# Appendix: Line integrals of a potential, the Levy–Perdew virial relation and the zero-force condition

## A.1 Premises and conventions

Hartree atomic units are used, with lengths in bohr and energies in hartree. Integrals without limits extend over all space. The symbol $n(\mathbf r)$ denotes the density of one spin channel, and $N=\int n\,d^3r$ is its particle number. The exchange energy is a sum of one term per channel, so each formula applies to the two channels separately.

A *potential* is a rule that assigns a function $v[n](\mathbf r)$ to each density. It is a *functional derivative* if there is a functional $E$, called its parent, such that along every path of densities $n_t$

$$
\frac{dE[n_t]}{dt}=\int v[n_t](\mathbf r)\,\frac{\partial n_t(\mathbf r)}{\partial t}\,d^3r . \tag{A1}
$$

A potential without a parent is called *stray*. Two premises hold throughout.

1. The densities are positive, continuous and piecewise smooth, and they decay exponentially together with their gradients. They form a convex set that is closed under translation, rotation, uniform scaling and multiplication by a positive number. Thus $N$ need not be an integer.
2. Paths are continuous and piecewise differentiable. The potential is regular enough that the integrals below converge, are piecewise continuous in the path parameter, may be differentiated under the integral sign, and may be integrated by parts without surface terms.

## A.2 Path independence

For any potential, stray or not, the line integral along a path from $n_0$ to $n_1$ is defined as

$$
L=\int_0^1dt\int v[n_t](\mathbf r)\,\frac{\partial n_t(\mathbf r)}{\partial t}\,d^3r . \tag{A2}
$$

**Theorem.** The line integral is the same for all paths with the same end points if and only if $v$ is a functional derivative.

Suppose first that $v$ has a parent. By (A1) the inner integral in (A2) is $dE[n_t]/dt$, and integration over $t$ gives

$$
L=E[n_1]-E[n_0], \tag{A3}
$$

which contains no reference to the path.

Suppose conversely that $L$ is path independent. Choose a reference density and define $E[n]$ as the line integral from the reference to $n$; a connecting path exists because the set is convex. For an arbitrary path $n_t$, the density $n_t$ can be reached by going first to $n_0$ and then along that path. Hence $E[n_t]-E[n_0]$ is the integral (A2) with upper limit $t$. Differentiating with respect to this limit gives (A1), so $E$ is a parent. By (A3), two parents of the same potential differ by a constant.

The theorem has a differential form when the potential possesses a kernel $f(\mathbf r,\mathbf r')=\delta v(\mathbf r)/\delta n(\mathbf r')$, understood as a distribution that depends continuously on $n$. Join two paths $n_t$ and $\tilde n_t$ with common end points by the family $n_{t,s}=(1-s)n_t+s\tilde n_t$. Then

$$
\frac{dL}{ds}=\int_0^1dt\int\left(\partial_sv\,\partial_tn+v\,\partial_t\partial_sn\right)d^3r
=\int_0^1dt\int\left(\partial_sv\,\partial_tn-\partial_tv\,\partial_sn\right)d^3r .
$$

The second step is an integration by parts in $t$, whose boundary term vanishes because $\partial_sn=0$ at both end points. Expressing both derivatives of $v$ through the kernel, and exchanging $\mathbf r$ and $\mathbf r'$ in the second term, gives

$$
\frac{dL}{ds}=\int_0^1dt\iint\left[f(\mathbf r,\mathbf r')-f(\mathbf r',\mathbf r)\right]\partial_tn(\mathbf r)\,\partial_sn(\mathbf r')\,d^3r\,d^3r' . \tag{A4}
$$

A symmetric kernel therefore makes $L$ path independent. Conversely, the kernel of a functional derivative is the second derivative of its parent and is symmetric by the equality of mixed partial derivatives.

## A.3 Two properties of exchange functionals

Define the uniformly scaled density $n_\lambda(\mathbf r)=\lambda^3n(\lambda\mathbf r)$ with $\lambda>0$. It has the same particle number as $n$. The derivations below use the scaling law

$$
E_x[n_\lambda]=\lambda E_x[n] \tag{A5}
$$

and the invariance of $E_x$ under translations and rotations of the density. Both properties hold for the following two functionals.

The first is the Fock energy of the occupied Kohn–Sham orbitals $\phi_i$,

$$
E_x=-\frac12\iint\frac{\left|\sum_i\phi_i(\mathbf r)\phi_i^*(\mathbf r')\right|^2}{|\mathbf r-\mathbf r'|}\,d^3r\,d^3r' . \tag{A6}
$$

Here the density is taken to belong to a nondegenerate Kohn–Sham ground state, and $E_x$ is taken to be differentiable in the sense of (A1) at fixed $N$. If the $\phi_i$ are the occupied orbitals of the Kohn–Sham potential $v_s(\mathbf r)$, then $\lambda^{3/2}\phi_i(\lambda\mathbf r)$ are those of $\lambda^2v_s(\lambda\mathbf r)$, and their density is $n_\lambda$. When the integration variables are changed to $\lambda\mathbf r$ and $\lambda\mathbf r'$, the factor $\lambda^6$ from the orbitals cancels against the volume elements, and the Coulomb denominator supplies the factor $\lambda$ of (A5). A rigid motion of the density carries the orbitals along and preserves $|\mathbf r-\mathbf r'|$, so it preserves $E_x$.

The second is the local density approximation (LDA). It assigns to each electron Dirac's exchange energy of the uniform gas, $-3k_F/4\pi$, with $k_F=(6\pi^2n)^{1/3}$ for one spin channel:

$$
E_x^{\rm LDA}=-\frac34A\int n^{4/3}\,d^3r,\qquad v_x^{\rm LDA}=-A\,n^{1/3},\qquad A=\left(\frac6\pi\right)^{1/3}. \tag{A7}
$$

Under scaling, $n^{4/3}$ gives $\lambda^4$ and the volume element gives $\lambda^{-3}$, which proves (A5). A rigid motion is a change of variables with unit Jacobian and leaves the integral unchanged.

## A.4 The uniform scaling path

The scaling law of the potential follows from that of the energy. Apply (A5) to $n+\epsilon\eta$, where $\eta$ is smooth and of compact support, and differentiate at $\epsilon=0$:

$$
\int v_x[n_\lambda](\mathbf r)\,\lambda^3\eta(\lambda\mathbf r)\,d^3r=\lambda\int v_x[n](\mathbf r)\,\eta(\mathbf r)\,d^3r .
$$

With $\mathbf q=\lambda\mathbf r$, the left side becomes $\int v_x[n_\lambda](\mathbf q/\lambda)\,\eta(\mathbf q)\,d^3q$. Since $\eta$ is arbitrary,

$$
v_x[n_\lambda](\mathbf r)=\lambda\,v_x[n](\lambda\mathbf r). \tag{A8}
$$

If the variations are restricted to fixed $N$, this holds up to an additive constant. That constant drops out of the line integral because $\int\partial_\lambda n_\lambda\,d^3r=0$.

The tangent of the path is

$$
\frac{\partial n_\lambda(\mathbf r)}{\partial\lambda}=\lambda^2\left[3n(\mathbf q)+\mathbf q\cdot\nabla n(\mathbf q)\right]_{\mathbf q=\lambda\mathbf r}. \tag{A9}
$$

In the inner integral of (A2), the potential contributes $\lambda$, the tangent $\lambda^2$ and the volume element $\lambda^{-3}$. The powers cancel, so the inner integral is independent of $\lambda$. By (A5), $E_x[n_\lambda]$ tends to zero as $\lambda\to0$. Integration from $\lambda=0$ to $1$ then gives the **Levy–Perdew virial relation**

$$
E_x[n]=\int v_x\,(3n+\mathbf r\cdot\nabla n)\,d^3r=-\int n\;\mathbf r\cdot\nabla v_x\,d^3r . \tag{A10}
$$

The second form follows from $3n+\mathbf r\cdot\nabla n=\nabla\cdot(\mathbf r\,n)$ and an integration by parts. The relation gives the energy from the potential at the single density $n$, and it is unaffected by a constant added to $v_x$.

## A.5 The amplitude path

The path $n_t=t\,n$ keeps the shape of the density and raises the particle number from zero to $N$. It requires a potential defined, additive constant included, at all these particle numbers. Its tangent is $n$, and its line integral is

$$
W[n]=\int_0^1dt\int v[tn](\mathbf r)\,n(\mathbf r)\,d^3r . \tag{A11}
$$

For this path we add the premise that $v$ is a finite sum of homogeneous terms, $v=\sum_pv_p$, with $v_p[tn]=t^p\,v_p[n]$ and $p>-1$. The integral over $t$ then converges:

$$
W[n]=\sum_p\frac1{p+1}\int v_p[n]\,n\,d^3r . \tag{A12}
$$

If a parent exists, (A3) gives $W[n]=E[n]-\lim_{t\to0}E[tn]$. The limit is the same for all densities. Indeed, $E[tn_1]-E[tn_0]$ is the line integral along the straight segment from $tn_0$ to $tn_1$, in which the term $v_p$ carries the factor $t^{p+1}\to0$. Setting the common limit to zero fixes the constant in the parent and gives $E[n]=W[n]$.

For a single orbital $\phi=\sqrt n$, taken with any norm, (A6) is quadratic in $n$. Its potential $v_x=-\int n(\mathbf r')/|\mathbf r-\mathbf r'|\,d^3r'$ has $p=1$, so $E_x=\frac12\int v_xn\,d^3r$. The LDA potential has $p=1/3$, so

$$
E_x^{\rm LDA}=\frac34\int v_x^{\rm LDA}\,n\,d^3r . \tag{A13}
$$

The integrands of (A10) and (A13) differ by a divergence. With $e=-\frac34An^{4/3}$, one has $v_x^{\rm LDA}n=\frac43e$ and $v_x^{\rm LDA}\nabla n=\nabla e$, so

$$
v_x^{\rm LDA}\,(3n+\mathbf r\cdot\nabla n)=4e+\mathbf r\cdot\nabla e=e+\nabla\cdot(\mathbf r\,e). \tag{A14}
$$

The divergence integrates to zero by Gauss's theorem, which confirms the agreement of the two paths for every admissible density.

## A.6 Translation and rotation

Define the net force and the net torque that a potential exerts on its own density:

$$
\mathbf F=-\int n\,\nabla v\,d^3r=\int v\,\nabla n\,d^3r ,
$$

$$
\boldsymbol\tau=-\int n\;\mathbf r\times\nabla v\,d^3r=\int v\;\mathbf r\times\nabla n\,d^3r .
$$

The second forms follow by integration by parts, with $\nabla\times\mathbf r=0$ used for the torque.

The translation path $n_t(\mathbf r)=n(\mathbf r-t\mathbf u)$ has the tangent $-\mathbf u\cdot\nabla n$ at $t=0$. By (A1), $dE/dt=-\mathbf u\cdot\mathbf F$ there.

A rotation $R_t$ through the angle $t$ about the unit vector $\boldsymbol\omega$ gives the path $n_t(\mathbf r)=n(R_t^{-1}\mathbf r)$. Its tangent at $t=0$ is $-(\boldsymbol\omega\times\mathbf r)\cdot\nabla n=-\boldsymbol\omega\cdot(\mathbf r\times\nabla n)$, so $dE/dt=-\boldsymbol\omega\cdot\boldsymbol\tau$.

The exchange energy is constant along both paths, for every $\mathbf u$ and every $\boldsymbol\omega$. This gives the **zero-force and zero-torque conditions**

$$
\int n\,\nabla v_x\,d^3r=0,\qquad\int n\;\mathbf r\times\nabla v_x\,d^3r=0 . \tag{A15}
$$

The scaling law was not used, so (A15) holds for the derivative of any functional that is invariant under rigid motions.

## A.7 Stray potentials and the choice of origin

Consider a model potential specified directly, without a parent being given. Let it obey the scaling law (A8) and the homogeneity premise of Section A.5. Let it also be translation covariant, which means that the density $n(\mathbf r-\mathbf d)$ has the potential $v[n](\mathbf r-\mathbf d)$.

Scaling about a point $\mathbf a$ defines the path $\lambda^3n(\mathbf a+\lambda(\mathbf r-\mathbf a))$. By covariance and (A8), its potential is $\lambda\,v[n](\mathbf a+\lambda(\mathbf r-\mathbf a))$. The powers of $\lambda$ cancel as in Section A.4, and the line integral is the virial energy with origin $\mathbf a$:

$$
V_{\mathbf a}[n]=\int v\,\left[3n+(\mathbf r-\mathbf a)\cdot\nabla n\right]d^3r=V_{\mathbf 0}[n]-\mathbf a\cdot\mathbf F . \tag{A16}
$$

Thus **the virial energy is independent of the origin if and only if the net force vanishes**. If $\mathbf F\neq0$, the virial energy takes every real value as the origin moves along $\mathbf F$. Displacing the density by $\mathbf d$ at fixed origin is equivalent to choosing $\mathbf a=-\mathbf d$, and it changes the virial energy by $\mathbf d\cdot\mathbf F$. The torque about $\mathbf a$ is likewise $\boldsymbol\tau-\mathbf a\times\mathbf F$.

Suppose now that such a potential has a parent. By Section A.5 the parent is $W$, up to a constant. A change of variables in (A11) shows that $W$ is translation invariant, because $v$ is covariant. The same step with (A8) gives $W[n_\lambda]=\lambda W[n]$. The arguments of Sections A.4 and A.6 then apply to $W$ and yield

$$
\mathbf F=0,\qquad V_{\mathbf a}[n]=W[n]\quad\text{for all }\mathbf a . \tag{A17}
$$

A violation of either equality at a single density proves that the potential is stray. A vanishing force at one density does not prove that a parent exists: if $n$ and $v$ are both even under inversion through a point, $v\nabla n$ is odd and $\mathbf F=0$ whether or not $v$ is stray.

## A.8 Illustration: LDA exchange for the hydrogen atom

Take the ground-state density of the hydrogen atom, $n=e^{-2r}/\pi$, as a fixed input. It occupies one spin channel, and the nucleus is at the origin. Equation (A7) gives

$$
v_x^{\rm LDA}=-c\,e^{-2r/3},\qquad c=\left(\frac6{\pi^2}\right)^{1/3},\qquad 4\pi r^2\,n\,v_x^{\rm LDA}=-4c\,r^2e^{-8r/3},
$$

with $c$ = 0.8471 hartree. The radial integrals needed are

$$
J_m=\int_0^\infty r^me^{-8r/3}\,dr=m!\left(\frac38\right)^{m+1},\qquad J_3=\frac98J_2 .
$$

On the amplitude path, (A13) gives

$$
W=\frac34\,(-4c)\,J_2=-3cJ_2 .
$$

On the scaling path, $3n+\mathbf r\cdot\nabla n=(3-2r)\,n$, and (A10) gives

$$
V_{\mathbf 0}=-4c\,(3J_2-2J_3)=-4c\left(3-\frac94\right)J_2=-3cJ_2 .
$$

Both paths give $E_0=-6c\,(3/8)^3$, which is -0.2680 hartree. The amplitude integrand is negative at every radius, whereas the virial integrand changes sign at $r=3/2$. The region inside that radius contributes -0.3613 hartree to $V_{\mathbf 0}$, and the region outside contributes 0.0933 hartree.

The paths accumulate the energy differently. The inner integral of (A2) equals $E_0$ on the scaling path and $\frac43E_0t^{1/3}$ on the amplitude path, so the running integrals are $E_0\lambda$ and $E_0t^{4/3}$. The table gives them in hartree.

| $\lambda$ or $t$ | Scaling: inner integral | Scaling: running integral | Amplitude: inner integral | Amplitude: running integral |
|---|---|---|---|---|
| 1/4 | -0.2680 | -0.0670 | -0.2251 | -0.0422 |
| 1/2 | -0.2680 | -0.1340 | -0.2837 | -0.1064 |
| 3/4 | -0.2680 | -0.2010 | -0.3247 | -0.1826 |
| 1 | -0.2680 | -0.2680 | -0.3574 | -0.2680 |

Now add to the LDA potential the model term

$$
w[n]=\frac{\gamma\,\partial_zn-\beta\,|\nabla n|}{n},
$$

with the assumed parameters $\gamma$ = 0.03 and $\beta$ = 0.01, both in hartree bohr. This term is translation covariant, obeys (A8) and has $p=0$, so Section A.7 applies. For the hydrogen density, $\nabla n=-2n\,\hat{\mathbf r}$ and $w=-2\gamma\cos\theta-2\beta$, where $\theta$ is the angle from the $z$ axis.

The angular averages of $\cos\theta$ and $\cos^2\theta$ are $0$ and $1/3$, and $\int(3-2r)\,n\,d^3r=0$. Hence $w$ adds nothing to $V_{\mathbf 0}$, adds $-2\beta$ to $W$, and exerts the force $\int w\,\nabla n\,d^3r=\frac43\gamma\,\hat{\mathbf z}$. For the total potential,

$$
W=E_0-2\beta,\qquad V_{\mathbf a}=E_0-\frac43\gamma\,a_z .
$$

The model's force is 0.0400 hartree per bohr, and its amplitude path gives -0.2880 hartree. Its virial energy is -0.2680 hartree with the origin at the nucleus. Moving the origin by 2 bohr along $+z$ gives -0.3480 hartree, and moving it equally far along $-z$ gives -0.1880 hartree. Both equalities in (A17) are violated, so the model potential is stray.

The plot below shows the running integrals for the hydrogen density, with the origin at the nucleus and $\beta$ = 0.01 hartree bohr. For the LDA potential, the scaling path, $E_0\lambda$, and the amplitude path, $E_0t^{4/3}$, differ along the way but both end at $E_0$ = -0.2680 hartree. The term $w$ leaves the scaling curve unchanged and adds $-2\beta t$ to the amplitude curve, so the two paths of the model end 0.0200 hartree apart.

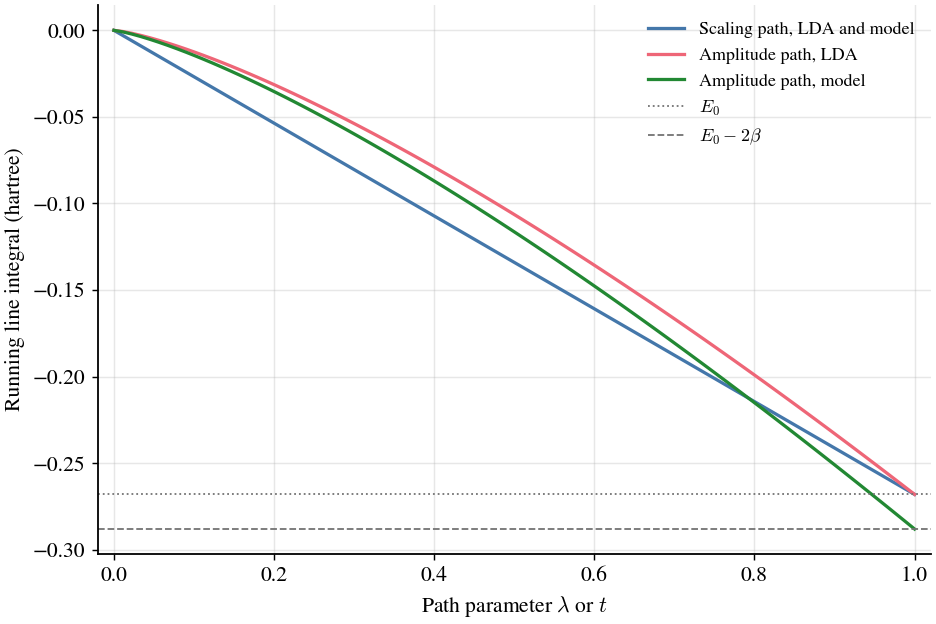

A closed loop shows the path dependence without the limits $t\to0$ and $\lambda\to0$. On the family $t\,n_\lambda=t\lambda^3e^{-2\lambda r}/\pi$, the LDA energy is $E_0\lambda t^{4/3}$, and the angular average of $w$ is the constant $-2\beta\lambda$. The particle number is $t$, so the element of the line integral is

$$
dL=d\left(E_0\,\lambda\,t^{4/3}\right)-2\beta\lambda\,dt .
$$

Traverse the rectangle $(t,\lambda)=(\frac12,1)\to(1,1)\to(1,2)\to(\frac12,2)\to(\frac12,1)$. The LDA part is a total differential and contributes zero. The added term contributes $-\beta$ on the first side and $2\beta$ on the third, so the loop integral is $\beta$, or 0.0100 hartree. This value is independent of $\gamma$. At $\gamma=0$ the model potential is therefore still stray, although its force on the hydrogen density vanishes and its virial energy equals the LDA value of -0.2680 hartree for every origin.